# One-sided flux from a drifting Maxwellian

**Conventions.** A plane surface bounds a dilute gas. The $x$ axis is normal to the surface and points from the gas into it, so molecules with $v_x>0$ approach. The gas has number density $n$, temperature $T$, molecular mass $m$ and drift velocity $u$ along $x$, with $u>0$ toward the surface:

$$f(\mathbf v)=n\left(\frac{m}{2\pi k_BT}\right)^{3/2}\exp\left[-\frac{m\left((v_x-u)^2+v_y^2+v_z^2\right)}{2k_BT}\right].$$

Abbreviations:

$$c=\sqrt{\frac{2k_BT}{m}},\qquad s=\frac uc,\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}}=\frac{2c}{\sqrt\pi}.$$

Here $\bar v$ is the mean speed in the frame that drifts with the gas. The one-sided flux $\Gamma$ counts molecules that reach the surface per area and time, whatever happens to them afterwards.

## Problem 1. Gas at rest

Reduce the flux to an integral over $v_x$, and evaluate it for $u=0$.

**Solution.** Molecules with normal velocity $v_x>0$ that reach an area $A$ within a time $dt$ fill a volume $A v_x\,dt$. Hence

$$\Gamma=\int_{v_x>0}v_x f(\mathbf v)\,d^3v .$$

Each transverse integral gives

$$\int_{-\infty}^{\infty}e^{-mv_y^2/2k_BT}\,dv_y=\sqrt{\frac{2\pi k_BT}{m}},$$

which cancels one factor $\sqrt{m/2\pi k_BT}$ of the normalisation. What remains is

$$\Gamma=\frac{n}{\sqrt\pi\,c}\int_0^\infty v_x\,e^{-(v_x-u)^2/c^2}\,dv_x .$$

For $u=0$ the integral equals $c^2/2$. The flux at rest is therefore

$$\Gamma_0=\frac{nc}{2\sqrt\pi}=\frac{n\bar v}{4}=\frac{p}{\sqrt{2\pi mk_BT}},\qquad p=nk_BT .$$

The last form uses the ideal-gas law, with $p$ the pressure in the drifting frame.

## Problem 2. Gas with drift

Evaluate the integral for any real $u$.

**Solution.** Put $w=v_x/c$:

$$\Gamma=\frac{nc}{\sqrt\pi}\int_0^\infty w\,e^{-(w-s)^2}\,dw .$$

Shift to $y=w-s$. The lower limit becomes $-s$ and the factor $w$ becomes $y+s$:

$$\int_{-s}^{\infty}y\,e^{-y^2}dy=\tfrac12e^{-s^2},\qquad
s\int_{-s}^{\infty}e^{-y^2}dy=\tfrac{\sqrt\pi}{2}\,s\,(1+\operatorname{erf}s).$$

The second integral uses $\operatorname{erf}(-s)=-\operatorname{erf}s$. Adding the two gives

$$\boxed{\Gamma=\frac{n\bar v}{4}F(s),\qquad F(s)=e^{-s^2}+\sqrt\pi\,s\,(1+\operatorname{erf}s)}$$

No sign of $s$ was assumed. A negative $s$ describes gas that drifts away from the surface.

## Problem 3. Slow drift

Find the flux to first order in $u$, and bound the remainder.

**Solution.** Differentiate $F$. The terms $\mp2s\,e^{-s^2}$ from the exponential and from the error function cancel:

$$F'(s)=\sqrt\pi\,(1+\operatorname{erf}s),\qquad F''(s)=2e^{-s^2}.$$

With $F(0)=1$ and $F'(0)=\sqrt\pi$, Taylor's theorem and $0<F''\le2$ give

$$0\le F(s)-\left(1+\sqrt\pi\,s\right)\le s^2 .$$

Since $\Gamma_0\sqrt\pi\,s=ncs/2=nu/2$, the flux for small $|s|$ is

$$\Gamma=\frac{n\bar v}{4}+\frac{nu}{2}+O(s^2)\,\Gamma_0 .$$

A slow drift thus adds half of the convective flux $nu$. The other half appears as a reduced flux in the opposite direction, as Problem 4 shows.

## Problem 4. Fast drift and the opposite flux

Relate $F(s)$ to $F(-s)$, and find the limit of large positive $s$.

**Solution.** The exponential and the product $s\operatorname{erf}s$ are even in $s$, so they drop out of the difference:

$$F(s)-F(-s)=2\sqrt\pi\,s .$$

Multiplication by $\Gamma_0$ gives $\Gamma(s)-\Gamma(-s)=nu$. By reflection of the $x$ axis, $\Gamma(-s)$ is the flux of molecules with $v_x<0$ in the same drifting gas. The identity states that the two one-sided fluxes differ by the net flux. To first order, the opposite flux is $n\bar v/4-nu/2$.

For $s>0$, write the opposite flux as an integral and substitute $t=s+y$:

$$F(-s)=2\int_s^\infty(t-s)e^{-t^2}dt
=2e^{-s^2}\int_0^\infty y\,e^{-2sy-y^2}dy .$$

Dropping $e^{-y^2}\le1$ from the integrand leaves $\int_0^\infty y\,e^{-2sy}dy=1/(4s^2)$, so

$$0<F(-s)<\frac{e^{-s^2}}{2s^2}.$$

Division of $\Gamma=nu+\Gamma_0F(-s)$ by $nu=2\sqrt\pi\,s\,\Gamma_0$ yields

$$1<\frac{\Gamma}{nu}<1+\frac{e^{-s^2}}{4\sqrt\pi\,s^3},\qquad \frac{\Gamma}{nu}\to1\quad(s\to\infty).$$

The passage from the first-order form of Problem 3 to the fast-drift limit appears when $F(s)=\Gamma/\Gamma_0$ is plotted against $s$ together with both limiting forms, at fixed $n$ and $T$. The curve touches the line $1+\sqrt\pi\,s$ at $s=0$ and rises above it on either side. It stays above the line $2\sqrt\pi\,s$ and approaches it as $s$ grows.

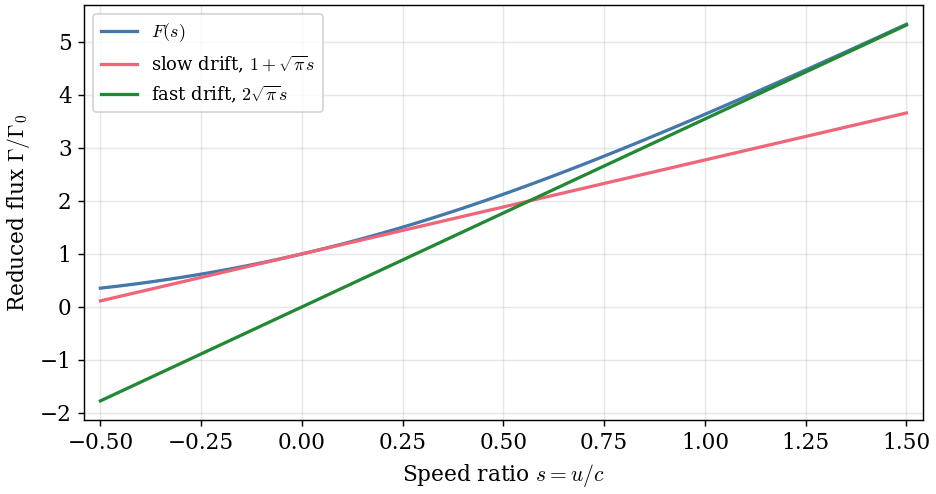

The table sets $F$ beside its two limiting forms.

| $s$ | $F(s)$ | $1+\sqrt\pi\,s$ | $2\sqrt\pi\,s$ |
|---|---|---|---|
| 1/4 | 1.5050 | 1.4431 | 0.88623 |
| 1 | 3.6340 | 2.7725 | 3.5449 |
| 2 | 7.0915 | 4.5449 | 7.0898 |

## Problem 5. Condensation and the Schrage correction

Vapour condenses on a panel of temperature $T_p$, where its saturation pressure is $p_s$. Find the net flux $J$ onto the panel under these premises:

- The flow is steady and one-dimensional. Away from the panel the vapour is a drifting Maxwellian, so $J=nu$.
- The molecules that arrive at the panel have the half $v_x>0$ of this same distribution.
- A fraction $\alpha$ of the arriving molecules sticks, with $0<\alpha\le1$. The rest returns to the gas.
- The evaporation rate depends on the panel temperature alone, and $\alpha$ is the same at equilibrium.

**Solution.** At equilibrium with vapour at rest at $T_p$ and $p_s$, evaporation balances sticking. The evaporated flux is therefore $\alpha\Gamma_e$ with

$$\Gamma_e=\frac{p_s}{\sqrt{2\pi mk_BT_p}} .$$

The balance at the panel reads

$$J=\alpha\left[\Gamma_0F(s)-\Gamma_e\right].$$

Insert $J=nu=2\sqrt\pi\,s\,\Gamma_0$ and divide by $\Gamma_0$:

$$2\sqrt\pi\,s=\alpha\,[F(s)-r],\qquad r=\frac{\Gamma_e}{\Gamma_0}=\frac{p_s}{p}\sqrt{\frac{T}{T_p}} .$$

*Existence of the root.* Let $G(s)=\alpha[F(s)-r]-2\sqrt\pi\,s$ and take $0<r<1$. Then $G(0)=\alpha(1-r)>0$, and

$$G'(s)=\sqrt\pi\,[\alpha(1+\operatorname{erf}s)-2]<0 .$$

The identity of Problem 4 turns $G$ into

$$G(s)=\alpha F(-s)-\alpha r-2\sqrt\pi\,(1-\alpha)s ,$$

which is negative for sufficiently large $s$. There is one positive root. For $r=0$ and $\alpha=1$, however, $G(s)=F(-s)>0$, and the premises admit no steady solution with finite $s$: a panel that returns nothing cannot supply the opposite half of the Maxwellian.

*Slow drift.* Replace $F$ by $1+\sqrt\pi\,s$, so that the arriving flux is $\Gamma_0+J/2$:

$$J_S=\alpha\left[\Gamma_0+\frac{J_S}{2}-\Gamma_e\right]
\quad\Longrightarrow\quad
J_S=\frac{2\alpha}{2-\alpha}\,(\Gamma_0-\Gamma_e).$$

This is the Schrage form. Without drift in the arriving flux, the balance gives the Hertz–Knudsen form $J_{HK}=\alpha(\Gamma_0-\Gamma_e)$. The correction factor is $2/(2-\alpha)$.

*Order of the three results.* For $s>0$, $F(s)>1+\sqrt\pi\,s$, so $G$ is still positive at the root of the linearised balance. Since $G$ decreases, the full root is larger. Hence $J_{HK}<J_S<J$ for $0<r<1$.

## Problem 6. Water vapour on a cold panel

Water vapour in a process chamber, with $m=$ 18.015 amu, $T=$ 300 K and $p=$ 10⁻³ Pa, streams onto a panel at $T_p=$ 160 K. The model assumes a sticking fraction $\alpha=$ 0.8 and a saturation pressure $p_s=$ 8 × 10⁻⁵ Pa. The panel area is 0.1 m². Find the drift, the fluxes, the volume flow and the mass condensed in 3600 s, under the premises of Problem 5.

**Solution.** The thermal scales of the vapour are $c=$ 526 m/s and $n=$ 2.41 × 10¹⁷ m⁻³. The reference fluxes are

- $\Gamma_0=$ 3.58 × 10¹⁹ m⁻² s⁻¹,
- $\Gamma_e=$ 3.93 × 10¹⁸ m⁻² s⁻¹, hence $r=$ 0.110.

The numerical root of $2\sqrt\pi\,s=\alpha[F(s)-r]$ is $s=$ 0.391, which means $u=cs=$ 206 m/s. The flux balance at the panel follows:

| Contribution | Expression | Flux in m⁻² s⁻¹ |
|---|---|---|
| Arriving | $\Gamma_0F(s)$ | 6.60 × 10¹⁹ |
| Returned without sticking | $(1-\alpha)\Gamma_0F(s)$ | 1.32 × 10¹⁹ |
| Evaporated | $\alpha\Gamma_e$ | 3.14 × 10¹⁸ |
| Net | $J=nu$ | 4.97 × 10¹⁹ |

The two approximate forms give

- Schrage: $J_S=$ 4.26 × 10¹⁹ m⁻² s⁻¹, or 85.7 % of $J$,
- Hertz–Knudsen: $J_{HK}=$ 2.55 × 10¹⁹ m⁻² s⁻¹, or 51.4 % of $J$.

The Schrage factor is $2/(2-\alpha)=$ 1.67. It recovers part of the flux that the Hertz–Knudsen form misses; the remainder comes from the terms of $F$ beyond first order.

The panel removes vapour of density $n$ at the volume flow $AJ/n=Au=$ 20.6 m³/s. In 3600 s the condensed mass is

$$\Delta M=mJA\,\Delta t ,$$

which equals 0.535 g for this model panel.